BIAS AND NOISE OF TWO-PLANE TRANSPORT-OF-INTENSITY PHASE RETRIEVAL

QUESTION

A shallow relief is etched into a fused silica mask, treated here as a lossless model plate. A coherent plane wave of wavelength λ = 405 nm passes through it at normal incidence. The intensity is recorded at defocus +z and −z, with z = 5 µm. The phase is then found from the transport-of-intensity equation, with the axial derivative replaced by a central difference.

(a) Derive the estimator of the phase at spatial frequency f. [4 marks]
(b) Show by two different methods that the estimator scales the true phase by sin(q)/q and carries the rms noise s/(2√2 q), where q = πλzf² and s is the relative intensity noise per plane. [12 marks]
(c) State what each method assumes. [4 marks]
(d) Evaluate bias and noise for sinusoidal reliefs of peak-to-valley depth 8 nm and pitches of 8, 4 and 2 µm. [5 marks]

CONVENTIONS

The time factor is exp(−iωt) and light travels towards +z. The medium behind the mask is vacuum, and k = 2π/λ. The field is √I₀ ψ(r,z) exp(ikz), where r is the transverse position and I₀ the known uniform intensity without relief. Defocus and frequencies refer to object space.

At z = 0 the field is that of a pure phase object, ψ = exp(iφ), with φ real and of zero mean. The plane −z is reached by continuing this field backwards through vacuum, which is what defocused imaging records when the lens passes every relevant frequency unchanged.

The contrast is c(r,z) = I(r,z)/I₀ − 1. The Fourier coefficient of a function g at frequency f is the average of g(r) exp(−2πi f·r) over the field of view. The coefficients of φ and c are Φ(f) and C(f,z). Throughout, f ≠ 0 and z > 0, so q > 0.

The recorded coefficients are D₊ = C(f,+z) + W₊ and D₋ = C(f,−z) + W₋. The noise coefficients W₊ and W₋ have zero mean, equal mean square ⟨|W₊|²⟩ = ⟨|W₋|²⟩ = s², and zero cross-correlation ⟨W₊W₋*⟩ = 0. Thus s is the rms relative intensity noise at frequency f in one plane, in the same Fourier normalisation as Φ.

(a) THE ESTIMATOR

In the paraxial approximation ψ obeys

∂ψ/∂z = (i/2k) ∇²ψ,

where ∇ acts on the transverse coordinates. Hence

∂|ψ|²/∂z = 2 Re(ψ* ∂ψ/∂z) = −(1/k) Im(ψ*∇²ψ) = −(1/k) ∇·Im(ψ*∇ψ).

The last step holds because ∇ψ*·∇ψ is real. At z = 0, where |ψ| = 1, Im(ψ*∇ψ) = ∇φ, and so

∂c/∂z = −(1/k) ∇²φ at z = 0.

For a Fourier coefficient, ∇² becomes −4π²f². With k = 2π/λ this gives

∂C/∂z = 2πλf² Φ at z = 0.

The retrieval replaces the left side by (D₊ − D₋)/(2z) and solves for the phase:

Φ_R = (D₊ − D₋)/(4πλzf²) = (D₊ − D₋)/(4q).   (1)

Equation (1) defines the recovered phase. Its signal part and its noise part are now found in two ways.

(b) FIRST METHOD: INTERFERENCE OF PLANE WAVES

Step 1. Field of the object. To first order in φ,

ψ(r,0) = 1 + iφ(r).

The 1 is the undiffracted wave. The diffracted wave ε has the coefficient iΦ(f) at z = 0.

Step 2. Phase lag of a tilted wave. A plane wave of transverse frequency f has the axial wavenumber k√(1 − λ²f²). Relative to the undiffracted wave it gains over the distance z the phase

kz[√(1 − λ²f²) − 1] = −πλzf² − πλ³zf⁴/4 − …

Keeping the first term leaves the phase −q. At +z the diffracted coefficient is therefore

E(f) = iΦ(f) exp(−iq).

Step 3. Interference. The intensity relative to I₀ is |1 + ε|² = 1 + ε + ε* + |ε|². To first order in φ, c = ε + ε*. The coefficient of ε* at f is the complex conjugate of E(−f). Since φ is real, the conjugate of Φ(−f) is Φ(f), and so

[E(−f)]* = −iΦ(f) exp(+iq).

Adding the two contributions gives

C(f,+z) = iΦ[exp(−iq) − exp(iq)] = 2Φ sin q.   (2)

At −z the sign of q changes in both exponents:

C(f,−z) = −2Φ sin q.

Step 4. Bias. Without noise, D₊ − D₋ = 4Φ sin q. Equation (1) then gives

⟨Φ_R⟩ = Φ sin(q)/q.   (3)

Step 5. Noise. The random part of (1) is (W₊ − W₋)/(4q). Its mean square is

[⟨|W₊|²⟩ + ⟨|W₋|²⟩ − 2 Re⟨W₊W₋*⟩]/(16q²) = 2s²/(16q²) = s²/(8q²).

The square root is the rms noise of the recovered coefficient:

σ_Φ = s/(2√2 q).   (4)

This completes the first derivation.

(b) SECOND METHOD: COUPLED TRANSPORT OF CONTRAST AND PHASE, WITH A LINE FIT

This method follows two real fields, contrast and phase, from plane to plane. It uses no propagated wave amplitude and no interference of orders.

Step 1. Two real equations. Write the field in any plane as

ψ = √(1 + c) exp(iθ),

where θ(r,z) is the local phase and θ(r,0) = φ(r). To first order in c and θ,

ψ = 1 + c/2 + iθ.

Insert this in the paraxial equation:

(1/2) ∂c/∂z + i ∂θ/∂z = (i/4k) ∇²c − (1/2k) ∇²θ.

The real and imaginary parts are

∂c/∂z = −(1/k) ∇²θ,
∂θ/∂z = (1/4k) ∇²c.

The first equation says that phase curvature redistributes intensity. The second says that the resulting contrast acts back on the phase.

Step 2. One spatial frequency. Let Θ(f,z) be the coefficient of θ and put κ = πλf², so that q = κz. With ∇² → −4π²f²,

∂C/∂z = 2κΘ,
∂Θ/∂z = −(κ/2) C.

Differentiating the second equation and inserting the first gives

∂²Θ/∂z² = −κ²Θ.

A pure phase object has C = 0 at z = 0. The starting values are therefore Θ = Φ and ∂Θ/∂z = 0, and the solution is

Θ(f,ζ) = Φ cos(κζ)

at every plane ζ.

Step 3. Bias as an average over planes. The central difference of the noise-free contrast is the mean of its derivative between the two planes:

[C(f,z) − C(f,−z)]/(2z) = (1/2z) ∫ 2κΦ cos(κζ) dζ, with ζ from −z to +z.

The integral of cos(κζ) over this interval is 2 sin(κz)/κ. Hence

[C(f,z) − C(f,−z)]/(2z) = 2κΦ sin(κz)/(κz).

The retrieval divides this slope by 2πλf² = 2κ. What remains is

⟨Φ_R⟩ = Φ sin(q)/q,

in agreement with (3). The estimator returns the phase coefficient averaged over the interval from −z to +z, and the bias is the difference between that average and the value at focus.

Step 4. Noise from a line fit. Describe the two recorded coefficients by a straight line in z, with intercept B and slope G:

D₊ = B + Gz,
D₋ = B − Gz.

The design matrix X has the rows (1, z) and (1, −z), so XᵀX is diagonal with the entries 2 and 2z². The least-squares slope is

G = (zD₊ − zD₋)/(2z²) = (D₊ − D₋)/(2z),

which is the central difference used in (1). For uncorrelated errors of equal mean square s², the covariance matrix of the fitted parameters is s²(XᵀX)⁻¹. The mean-square error of the slope about its own mean is therefore s²/(2z²), and its rms error is s/(√2 z).

Since Φ_R = G/(2κ), the rms noise of the phase is

σ_Φ = s/(√2 z · 2κ) = s/(2√2 q),

in agreement with (4). This completes the second derivation.

CONSEQUENCES OF (3) AND (4)

The deviation from the true phase has a systematic and a random part. Because the random part has zero mean, their squares add:

⟨|Φ_R − Φ|²⟩ = |Φ|² [1 − sin(q)/q]² + s²/(8q²).

Where sin q ≠ 0, dividing Φ_R by sin(q)/q removes the bias. The noise is divided by the same factor in modulus and becomes s/(2√2 |sin q|). This corrected noise is smallest where |sin q| = 1. The ratio of signal to noise is 2√2 |Φ| |sin q|/s both before and after the correction.

At q = π the recovered signal vanishes. For a grating of pitch p, f = 1/p, and this first zero lies at p = √(λz), which is 1.42 µm for the given wavelength and defocus.

(c) WHAT EACH METHOD ASSUMES

Both methods share these premises:
• scalar, monochromatic, fully coherent light at normal incidence;
• a pure phase object with uniform, known I₀;
• equal and opposite defocus of known size;
• imaging that passes the undiffracted wave and the frequencies ±f with equal amplitude and no added phase;
• the estimator (1), which itself rests on the paraxial transport equation;
• noise of zero mean, uncorrelated between the planes.
Neither method requires the noise to be Gaussian.

The first method assumes in addition:
• The field is a sum of plane waves, and the axial wavenumber is cut after the term in f². This requires the omitted phase, whose leading term is πλ³zf⁴/4, to be small compared with 1.
• φ is small enough to keep 1 + iφ at the object and to drop |ε|² in the intensity.
• The noise step needs only the two mean squares and the cross-correlation. With unequal values s₊ and s₋ it gives √(s₊² + s₋²)/(4q).

The second method assumes in addition:
• The field obeys the paraxial differential equation at every plane between −z and +z, which means that ∂²ψ/∂z² is dropped from the wave equation.
• c and θ are small in all these planes, so that their squares and products can be dropped there.
• The contrast is zero at focus. This sets the starting value of ∂Θ/∂z.
• The covariance formula of the fit requires equal noise in the two planes.

(d) EVALUATION FOR THE MASK

Model. The plate has an assumed refractive index n = 1.5. Its relief is h(x) = (d/2) cos(2πx/p), with d = 8 nm. Treated as a thin element, it gives the phase

φ(x) = 2π(n − 1)h(x)/λ = a cos(2πx/p), with a = π(n − 1)d/λ.

The amplitude is a = 0.0310 rad. The coefficient at f = 1/p is Φ = a/2 = 0.0155 rad.

Noise. Each picture has M = 10000 pixels with an assumed independent relative rms noise σ = 0.01 per pixel. The field of view holds a whole number of periods, and each period spans more than two pixels. The noise coefficient is the average of M independent pixel errors multiplied by factors of modulus 1. Its mean square is Mσ²/M² = σ²/M, so

s = σ/√M = 1.00 × 10⁻⁴.

Results. The systematic error is |Φ|[1 − sin(q)/q], and the random error is s/(2√2 q).

Pitch 8 µm:
q = 0.0994; sin(q)/q = 0.998
systematic error 2.55 × 10⁻⁵ rad; random error 3.56 × 10⁻⁴ rad

Pitch 4 µm:
q = 0.398; sin(q)/q = 0.974
systematic error 4.06 × 10⁻⁴ rad; random error 8.89 × 10⁻⁵ rad

Pitch 2 µm:
q = 1.59; sin(q)/q = 0.629
systematic error 0.00576 rad; random error 2.22 × 10⁻⁵ rad

In this model the random error is the larger one at the longest pitch, and the systematic error is the larger one at the two shorter pitches. At the pitch of 4 µm the retrieval without correction returns a depth of 7.79 nm in the mean, instead of 8 nm.

The plot below shows both errors against the pitch p, with the relief depth held at 8 nm, the defocus at 5 µm and the noise at s = 1.00 × 10⁻⁴. As the pitch grows, the systematic error falls and the random error rises. The two are equal at a pitch of about 5.2 µm.

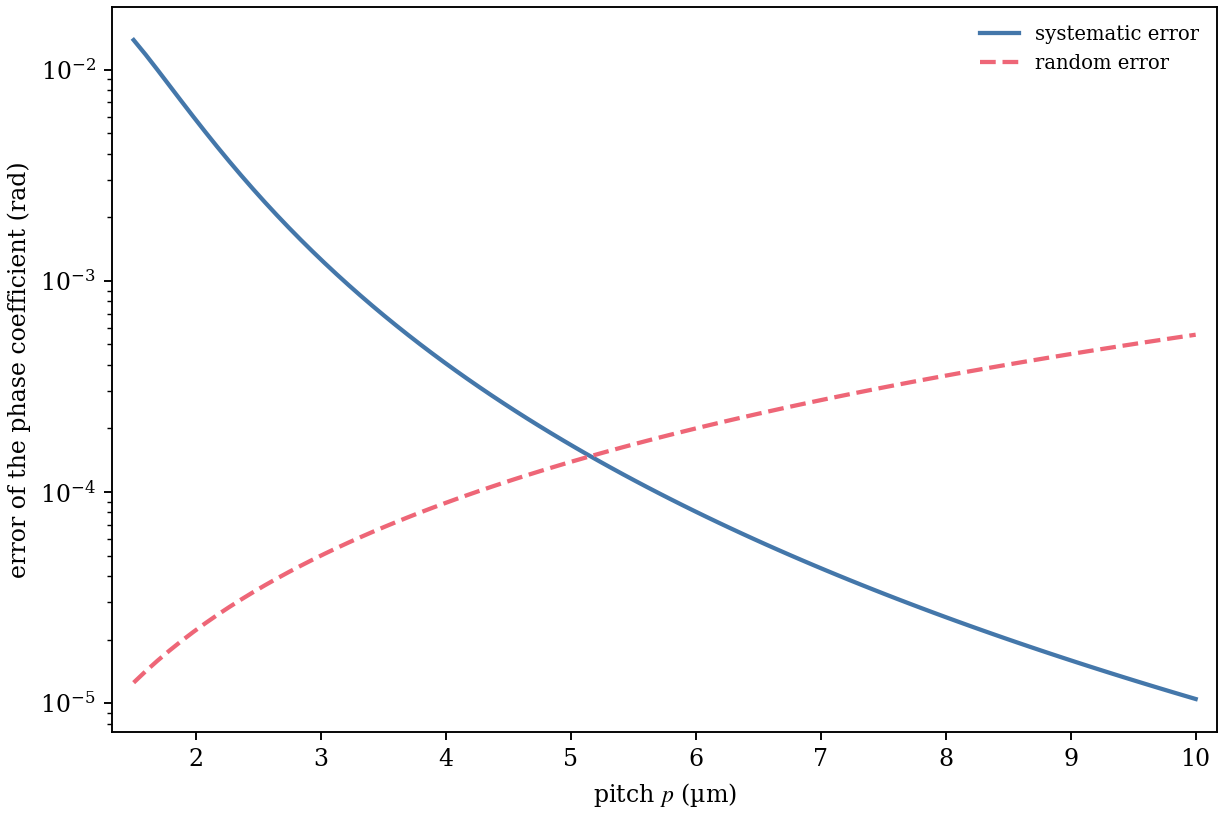

Check of the paraxial premise. The full phase lag is (2πz/λ)[1 − √(1 − λ²/p²)]. At the shortest pitch it exceeds q by 0.017 rad.

Check of the weak-phase premise. By the Jacobi–Anger expansion, the complete phase factor exp[ia cos(2πx/p)] has diffraction orders m of amplitude iᵐJₘ(a), where Jₘ is a Bessel function. Order m has the frequency m/p and acquires the paraxial phase −m²q at +z. The intensity coefficient at f = 1/p is the sum over products of neighbouring orders:

C(f,+z) = Σₘ i Jₘ₊₁(a) Jₘ(a) exp[−i(2m + 1)q].

For −z the sign of q is reversed. Summing m from −6 to 5 at the pitch of 4 µm and inserting both coefficients in (1) gives Φ_R = 0.015107 rad. The first-order result (3) gives 0.015108 rad. The relative difference is 7.2 × 10⁻⁵.